# Reading the tunnel field from cores of different radius

Dear Marta,

The gate voltages at which cores of different radius reach the same tunnel current density determine two quantities: the field at the core surface and the voltage offset between core and gate. Here is the problem, followed by its solution and an account of the errors.

## The problem

Five memory holes have a diameter of 120 nm, taken as exact. Each holds a coaxial polysilicon core of radius $R_i$, and oxide fills the space between the core and the gate, whose inner radius $R_g$ is half the hole diameter. The gate is positive, so electrons tunnel from the core. For each cell, $V_i$ is the gate voltage at which the current divided by the core's surface area reaches one fixed value. The data were made for this exercise and rounded as readings are.

| Cell | $R_i$ (nm) | $V_i$ (V) |
|---|---:|---:|
| 1 | 12.2 | 16.10 |
| 2 | 15.9 | 17.55 |
| 3 | 22.3 | 18.29 |
| 4 | 36.1 | 15.24 |
| 5 | 49.8 | 8.06 |

The standard errors, rounding included, are $\sigma_V=$ 0.05 V for each voltage and $\sigma_R=$ 0.1 nm for each radius. All errors are independent and have zero mean.

Find the surface field $F$ at the fixed current density and the offset $V_0$, with their standard errors. Then find the core radius that gives the least surface field at a gate voltage of $V=$ 8 V, and that field.

## The model

I use these premises:

- The cell is long and coaxial, and core and gate are equipotentials.
- The oxide is uniform and free of charge.
- The voltage across the oxide is $V-V_0$, with the same $V_0$ for all cells.
- The tunnel current density is an increasing function of the surface field alone, the same function for all cores.

The last premise makes $F$ the same in all five measurements. I write $F$ for the magnitude of the field.

By Gauss's law the field at radius $r$ is $FR/r$. Integration across the oxide gives

$$V-V_0=\int_R^{R_g}\frac{FR}{r}\,dr=F\,g(R),\qquad g(R)=R\ln\frac{R_g}{R}.$$

The permittivity has dropped out. The derivatives of $g$ are

$$g'(R)=\ln\frac{R_g}{R}-1,\qquad g''(R)=-\frac1R<0.$$

Hence $g$ has a single maximum, at $R=R_g/e$, where $g=R_g/e$ and $e$ is the base of natural logarithms. At fixed $V>V_0$ the surface field $(V-V_0)/g(R)$ is therefore least there:

$$R_{\rm opt}=\frac{R_g}{e},\qquad F_{\min}=\frac{e\,(V-V_0)}{R_g}.$$

A core thinner or thicker than $R_{\rm opt}$ has a higher surface field. In your measurement the field is fixed instead, so the same maximum of $g$ appears as a maximum of the required gate voltage.

## Inferring the two parameters

With $g_i=g(R_i)$, the model is a straight line, $V_i=V_0+F g_i$. Let bars denote means over the $n=5$ cells. Unweighted least squares gives

$$\hat F=\sum_i c_iV_i,\qquad c_i=\frac{g_i-\bar g}{S},\qquad S=\sum_i(g_i-\bar g)^2,$$

$$\hat V_0=\bar V-\hat F\bar g=\sum_i d_iV_i,\qquad d_i=\frac1n-\bar g\,c_i.$$

The values of $g_i$, in order, are 19.43, 21.12, 22.07, 18.34 and 9.279 nm. Their mean is 18.05 nm, and $S=$ 104.5 nm². The data then yield

$$\hat F=0.799\ \text{V/nm},\qquad \hat V_0=0.62\ \text{V}.$$

The spread of $g_i$ is what separates the two parameters. Two cores on opposite sides of $R_{\rm opt}$ can have equal $g$. With such a pair alone, $S=0$, and the data fix the sum $V_0+Fg$ but neither parameter separately.

## How the errors carry through

Let $\eta_i$ be the error of the recorded voltage and $\delta_i$ that of the recorded radius, each defined as recorded minus true. The true radius is $R_i-\delta_i$, so to first order

$$V_i=V_0+F g_i+\varepsilon_i,\qquad \varepsilon_i=\eta_i-F\,g'(R_i)\,\delta_i.$$

The variance of $\varepsilon_i$ is

$$s_i^2=\sigma_V^2+F^2\left(\ln\frac{R_g}{R_i}-1\right)^2\sigma_R^2.$$

A radius error has no first-order effect at $R_i=R_{\rm opt}$. The second-order term has magnitude $F\delta_i^2/(2R_i)$. For $\delta_i=\sigma_R$ it is largest for the thinnest core, where it equals 0.33 mV, less than a hundredth of $\sigma_V$.

The coefficients satisfy $\sum c_i=0$, $\sum c_ig_i=1$, $\sum d_i=1$ and $\sum d_ig_i=0$. Inserting the expression for $V_i$ into the estimators therefore gives

$$\hat F-F=\sum_i c_i\varepsilon_i,\qquad \hat V_0-V_0=\sum_i d_i\varepsilon_i.$$

Since the errors are independent, to leading order

$$\sigma_F^2=\sum_i c_i^2s_i^2,\qquad \sigma_{V_0}^2=\sum_i d_i^2s_i^2.$$

With $\hat F$ in place of $F$ in $s_i$, the results are

$$F=0.799\pm 0.007\ \text{V/nm},\qquad V_0=0.62\pm 0.14\ \text{V}.$$

Each residual $V_i-\hat V_0-\hat Fg_i$ is smaller in magnitude than its $s_i$; the largest ratio is 0.90. The data thus give no reason to reject the straight line.

The gate voltage at the fixed current density is plotted below against the core radius, for a hole diameter of 120 nm, with the five readings and the fitted $\hat V_0+\hat F g(R)$ for $\hat F=$ 0.799 V/nm and $\hat V_0=$ 0.62 V. The readings follow the curve up to its maximum at $R_{\rm opt}$ and down the other side, with cell 3 almost at the top and cell 5 far down the steep side.

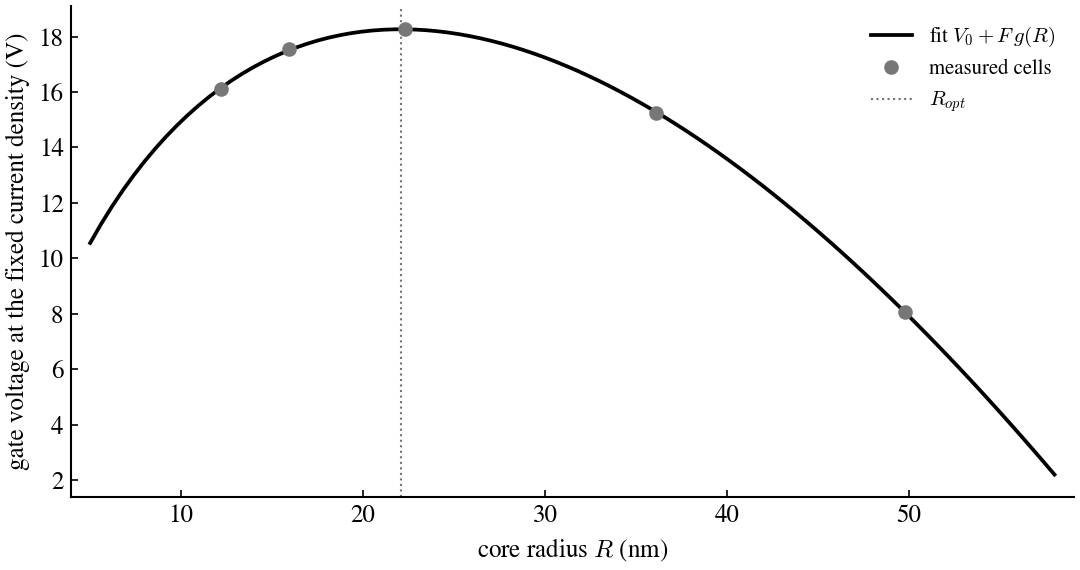

The radius error of cell 5 alone supplies 54 % of $\sigma_F^2$. This is more than half, so it outweighs all other contributions together. If you can remeasure one quantity, choose the radius of that core.

## The core of least field

For your hole,

$$R_{\rm opt}=22.1\ \text{nm}.$$

This radius follows from the hole diameter and needs neither $F$ nor $V_0$. The least field does need the offset, and its error follows by differentiation:

$$\sigma_{F_{\min}}=\frac{e}{R_g}\,\sigma_{V_0}.$$

At a gate voltage of 8 V,

$$F_{\min}=0.334\pm 0.007\ \text{V/nm}.$$

This lies below the inferred $F$, so under the model's premises the current density in the optimum cell stays below the value fixed for your measurement.

At equal gate voltage, the surface field of any other core exceeds the least one by the factor

$$\frac{F(R)}{F_{\min}}=\frac{R_g}{e\,R\ln(R_g/R)},$$

from which $V_0$ has cancelled. The factor is 1.14 for cell 1, whose core is thinner than $R_{\rm opt}$, and 2.38 for cell 5, whose core is thicker. Both departures raise the injection field.

Yours,
Jonas